## Conventions and statement

An oscillator of mass $m$ has the Hamiltonian $H=p^2/2m+m\,w(t)^2x^2/2$. The function $w^2$ is real and tends to $w_1^2$ for $t\to-\infty$ and to $w_2^2$ for $t\to+\infty$, with $w_1,w_2>0$ and integrable deviations from both limits. Let $f$ be the solution of

$$\ddot f+w(t)^2f=0,\qquad f\to e^{-iw_1t}\quad(t\to-\infty).$$

At late times

$$f\to\sqrt{w_1/w_2}\,\left(\alpha e^{-iw_2t}+\beta e^{iw_2t}\right),\qquad |\alpha|^2-|\beta|^2=1,$$

where the last relation is the constancy of the Wronskian. Read with $t$ as a coordinate, $f/\alpha$ describes a wave incident from large $t$, reflected with relative amplitude $\beta/\alpha$ and transmitted to $t\to-\infty$. The over-barrier reflection coefficient is therefore

$$r=|\beta/\alpha|^2,\qquad 1-r=1/|\alpha|^2 .$$

The oscillator starts in the ground state belonging to $w_1$. The probability of finding $2n$ quanta of frequency $w_2$ at late times is

$$P(0\to2n)=\sqrt{1-r}\;r^n\,\frac{(2n)!}{4^n\,n!^2},$$

and odd numbers have probability zero. For a jump from $w_1$ to $w_2$,

$$r=\left(\frac{w_2-w_1}{w_2+w_1}\right)^2,$$

and for $w^2=A+B\tanh(t/\tau)$, with $A>|B|$ and $\tau>0$,

$$r=\frac{\sinh^2[\pi(w_2-w_1)\tau/2]}{\sinh^2[\pi(w_2+w_1)\tau/2]},\qquad w_1^2=A-B,\quad w_2^2=A+B .$$

## Route 1: path integral and connection formula

**Kernel.** Divide the interval from $t_1$ to $t$ into $N$ slices of length $\epsilon$. The fluctuations about the classical path contribute a Gaussian integral over $N-1$ points, with the tridiagonal matrix $M$ that has $2-\epsilon^2w_j^2$ on its diagonal and $-1$ beside it. With the slice factors $(m/2\pi i\hbar\epsilon)^{N/2}$ the result is $[m/(2\pi i\hbar\,\epsilon\det M)]^{1/2}$. Let $D_{j+1}$ be $\epsilon$ times the leading $j\times j$ minor. Expansion along the last row gives

$$D_{j+1}=(2-\epsilon^2w_j^2)D_j-D_{j-1},\qquad D_0=0,\quad D_1=\epsilon .$$

For $\epsilon\to0$ this becomes $\ddot D+w^2D=0$ with $D(t_1)=0$, $\dot D(t_1)=1$. Let $E$ be the solution with $E(t_1)=1$, $\dot E(t_1)=0$, so that $E\dot D-\dot ED=1$. The classical path from $y$ to $x$ is $yE+(x-yE(t))D/D(t)$, and its action follows from the boundary terms $\tfrac m2[x_{\rm cl}\dot x_{\rm cl}]$. Hence, for $t$ before the first zero of $D$ after $t_1$,

$$K(x,t;y,t_1)=\sqrt{\frac{m}{2\pi i\hbar D}}\;\exp\left\{\frac{im}{2\hbar D}\left(\dot Dx^2-2xy+Ey^2\right)\right\}.$$

**Evolved vacuum.** Put $g=f^*$. The claim is that the state at every time is

$$\psi(x,t)=\left(\frac{mw_1}{\pi\hbar}\right)^{1/4}g^{-1/2}\,e^{-m\Omega x^2/2\hbar},\qquad \Omega=-i\dot g/g .$$

For $t\to-\infty$ it is the initial ground state with its phase. Suppose it holds at $t_1$, where $g=g_1$ and $\dot g=\dot g_1$. The coefficient of $-my^2/2\hbar$ in the integral over $y$ is

$$a=-i\,\frac{\dot g_1}{g_1}-i\,\frac ED=-\frac{i\,g(t)}{g_1D},$$

because $g(t)=g_1E+\dot g_1D$. Its real part is $w_1/|g_1|^2>0$ by the Wronskian, so the integral converges. The prefactor becomes $g_1^{-1/2}(iaD)^{-1/2}=g(t)^{-1/2}$. The new width parameter is

$$\frac1{aD^2}-\frac{i\dot D}{D}=\frac{i(g_1-\dot Dg)}{gD}=-\frac{i\dot g}{g},$$

where $g_1-\dot Dg=-D\dot g$ follows from $E\dot D-\dot ED=1$. Successive short steps carry the form to all times, with the root of $g$ continued continuously; $g$ has no zero, since its Wronskian with $g^*$ does not vanish.

**Projection.** With $\xi=x\sqrt{mw_2/\hbar}$ the final eigenfunctions obey

$$\sum_k\frac{s^k}{\sqrt{k!}}\,\phi_k(x)=\left(\frac{mw_2}{\pi\hbar}\right)^{1/4}e^{-\xi^2/2+\sqrt2\,s\xi-s^2/2}.$$

Integration against $\psi$ gives, for the amplitudes $A_k=\langle\phi_k|\psi\rangle$,

$$\sum_k\frac{s^k}{\sqrt{k!}}A_k=A_0\,e^{\rho s^2/2},\qquad A_0=\frac{\sqrt2\,(w_1w_2)^{1/4}}{\sqrt{w_2g-i\dot g}},\qquad \rho=\frac{w_2g+i\dot g}{w_2g-i\dot g}.$$

At late times $w_2g-i\dot g=2\sqrt{w_1w_2}\,\alpha^*e^{iw_2t}$ and $w_2g+i\dot g=2\sqrt{w_1w_2}\,\beta^*e^{-iw_2t}$. Thus $|A_0|^2=1/|\alpha|=\sqrt{1-r}$ and $|\rho|^2=r$. Comparing powers of $s$,

$$A_{2n}=A_0\,\rho^n\,\frac{\sqrt{(2n)!}}{2^nn!},\qquad A_{2n+1}=0,$$

whose squared moduli are the stated probabilities.

**Jump.** Continuity of $f$ and $\dot f$ at $t=0$ gives $\alpha+\beta=\sqrt{w_2/w_1}$ and $\alpha-\beta=\sqrt{w_1/w_2}$. Therefore $\beta/\alpha=(w_2-w_1)/(w_2+w_1)$.

**Hyperbolic tangent.** Let $u=e^{2t/\tau}$, $\theta=u\,d/du$, $\mu=w_1\tau/2$ and $\nu=w_2\tau/2$. The mode equation becomes

$$(1+u)\theta^2f+(\mu^2+\nu^2u)f=0 .$$

The substitution $f=u^{-i\mu}F$ turns it into

$$\theta(\theta-2i\mu)F=-u\,[\theta+i(\nu-\mu)]\,[\theta-i(\nu+\mu)]F .$$

The solution with $F(0)=1$ is ${}_2F_1(a,b;c;-u)$, where now $a=i(\nu-\mu)$, $b=-i(\nu+\mu)$ and $c=1-2i\mu$. For $\mu\neq\nu$, Gauss's connection formula at $u\to\infty$ reads

$$F\to\frac{\Gamma(c)\Gamma(b-a)}{\Gamma(b)\Gamma(c-a)}u^{-a}+\frac{\Gamma(c)\Gamma(a-b)}{\Gamma(a)\Gamma(c-b)}u^{-b}.$$

The first term multiplies $e^{-iw_2t}$ and the second $e^{iw_2t}$. Since $a-b=2i\nu$ is imaginary, $|\Gamma(a-b)|=|\Gamma(b-a)|$, and

$$\left|\frac\beta\alpha\right|=\left|\frac{\Gamma(-i(\nu+\mu))\,\Gamma(1-i(\nu+\mu))}{\Gamma(i(\nu-\mu))\,\Gamma(1+i(\nu-\mu))}\right|=\frac{|\sinh\pi(\nu-\mu)|}{\sinh\pi(\nu+\mu)},$$

by $|\Gamma(iy)\Gamma(1+iy)|=\pi/|\sinh\pi y|$. The square is the stated $r$. For $\mu=\nu$ the frequency is constant and $r=0$.

## Route 2: operator algebra and monodromy

**Number distribution.** In the Heisenberg picture

$$x(t)=\sqrt{\hbar/2mw_1}\,\left(fa+f^*a^\dagger\right),\qquad [a,a^\dagger]=1,$$

where $a$ is now the initial annihilation operator. At late times the coefficient of $e^{-iw_2t}$ defines the final annihilation operator

$$b=\alpha a+\beta^*a^\dagger,\qquad a=\alpha^*b-\beta^*b^\dagger .$$

Expand the initial vacuum in eigenstates of $b^\dagger b$ with coefficients $c_k$. The condition $a|0\rangle=0$ requires

$$\alpha^*\sqrt{k+1}\,c_{k+1}=\beta^*\sqrt k\,c_{k-1}.$$

For $k=0$ it gives $c_1=0$, so all odd coefficients vanish. The even ones obey $|c_{2n}|^2=r\,\frac{2n-1}{2n}\,|c_{2n-2}|^2$, hence

$$|c_{2n}|^2=|c_0|^2\,r^n\,\frac{(2n)!}{4^nn!^2}.$$

The binomial series sums these to $|c_0|^2(1-r)^{-1/2}$. Normalisation fixes $|c_0|^2=\sqrt{1-r}$.

**Jump.** The state is unchanged at the instant of the jump, so $\langle x^2\rangle=\hbar/2mw_1$ and $\langle p^2\rangle=\hbar mw_1/2$ enter the new energy. The mean number of final quanta is $\langle b^\dagger b\rangle=|\beta|^2$. Thus

$$\hbar w_2\left(|\beta|^2+\tfrac12\right)=\frac{\hbar w_1}4+\frac{\hbar w_2^2}{4w_1},\qquad |\beta|^2=\frac{(w_2-w_1)^2}{4w_1w_2}.$$

Then $r=|\beta|^2/(1+|\beta|^2)$ is the stated value.

**Hyperbolic tangent.** The function $\tanh(t/\tau)$ has period $i\pi\tau$. Continue a solution from the real axis to the line $\operatorname{Im}t=\pi\tau$, and shift the result back to the real axis. This gives a linear map of the solution space: $T_L$ if the path runs at $\operatorname{Re}t<0$, and $T_R$ if it runs at $\operatorname{Re}t>0$.

On the left the solutions are $e^{\mp iw_1t}$ times power series in $e^{2t/\tau}$, so $T_L$ has eigenvalues $e^{\pm p}$ with $p=\pi w_1\tau$. On the right the series run in $e^{-2t/\tau}$, and $T_R$ has eigenvalues $e^{\pm q}$ with $q=\pi w_2\tau$.

The two paths enclose one singularity, the simple pole of $w^2$ at $t=i\pi\tau/2$. Its indicial exponents are 0 and 1, so both eigenvalues of the loop map $T_RT_L^{-1}$ equal 1 and its trace is 2. In the basis of final waves normalised by $w_2^{-1/2}$,

$$T_L=C\begin{pmatrix}e^p&0\\0&e^{-p}\end{pmatrix}C^{-1},\quad T_R=\begin{pmatrix}e^q&0\\0&e^{-q}\end{pmatrix},\quad C=\begin{pmatrix}\alpha&\beta^*\\\beta&\alpha^*\end{pmatrix}.$$

The trace condition is

$$|\alpha|^2\cosh(q-p)-|\beta|^2\cosh(q+p)=1 .$$

Together with $|\alpha|^2-|\beta|^2=1$ it yields

$$|\beta|^2=\frac{\sinh^2[(q-p)/2]}{\sinh p\,\sinh q},\qquad |\alpha|^2=\frac{\sinh^2[(q+p)/2]}{\sinh p\,\sinh q},$$

and their ratio is the stated $r$.

## A Rb atom in a lattice of quadrupled depth

Take an atom of mass 87 amu in one well of $V_0\sin^2kx$, with $k=2\pi/\lambda$ and $\lambda=$ 1064 nm. The quadratic term of the potential gives $w=k\sqrt{2V_0/m}$, so quadrupling $V_0$ doubles $w$. An initial depth of 20 recoil energies $\hbar^2k^2/2m$ gives $w_1=$ 1.14 × 10⁵ s⁻¹ and $w_2=$ 2.28 × 10⁵ s⁻¹.

For the jump $r=1/9$. For the smooth ramp the depth is $V_0[5+3\tanh(t/\tau)]/2$, with $V_0$ the initial depth; $\tau=$ 5 × 10⁻⁶ s gives $r=$ 0.0196. The harmonic model then yields:

| Final quanta | Probability, jump | Probability, smooth ramp |
|---|---|---|
| 0 | 0.943 | 0.990 |
| 2 | 0.0524 | 0.00969 |
| 4 | 0.00436 | 1.42 × 10⁻⁴ |

The first row is the vacuum persistence. It is larger for the smooth ramp.

How slow must the ramp be for $r$ to fall well below its value for the jump? The plot shows $r$ against $w_1\tau$ for the hyperbolic tangent at fixed $w_2/w_1=2$, with the ramp of the table marked at $w_1\tau=$ 0.569. The curve starts close to the jump value, lies lower by a factor of 5.7 at the marked ramp, and falls almost exponentially for slower ones.

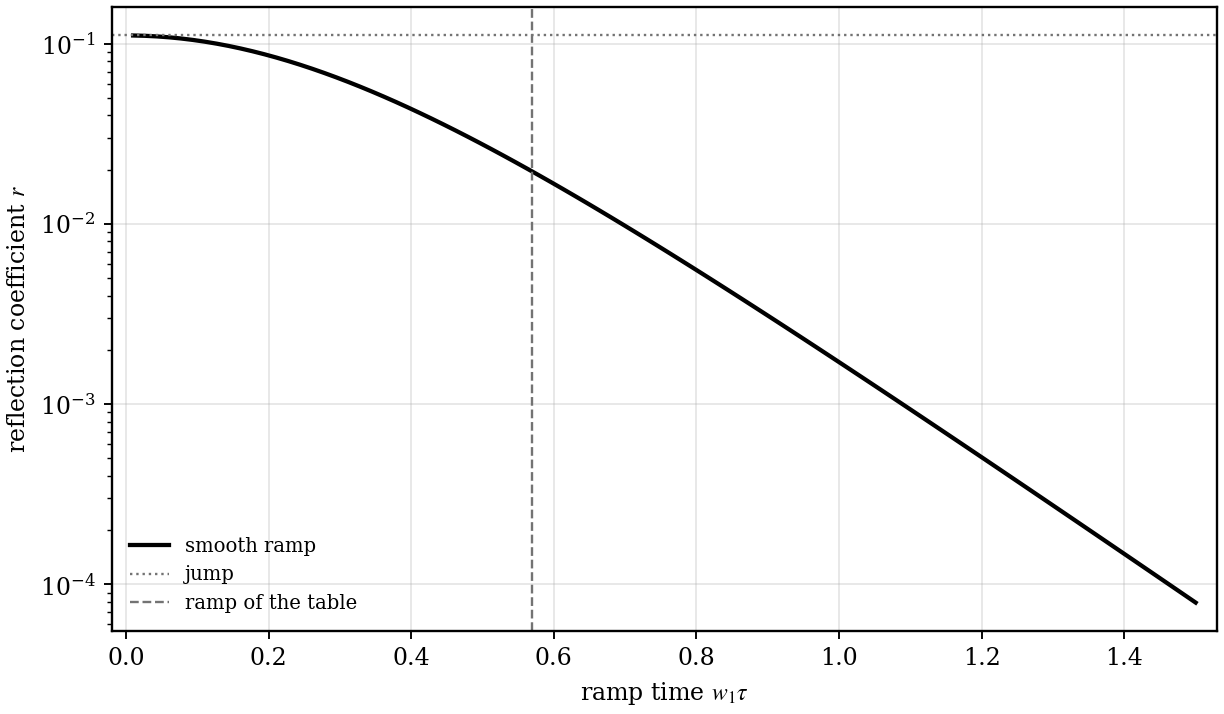

## What each route assumes

Both routes assume a quadratic Hamiltonian, unitary evolution, an initial ground state, and positive limiting frequencies approached with integrable deviations.

**Route 1** assumes that the time-sliced Gaussian integral converges to the kernel and that its roots are continued continuously in time. It obtains the vacuum persistence from the Gaussian prefactor, without summing probabilities. For the smooth ramp it takes Gauss's connection formula and the reflection formula of the gamma function as known.

**Route 2** assumes the canonical commutator and the completeness of the final number states. It obtains the vacuum persistence from normalisation, which uses $r<1$. For the smooth ramp it needs $w^2$ to be analytic and periodic in complex time, with one simple pole per period; it uses neither a kernel nor a hypergeometric function.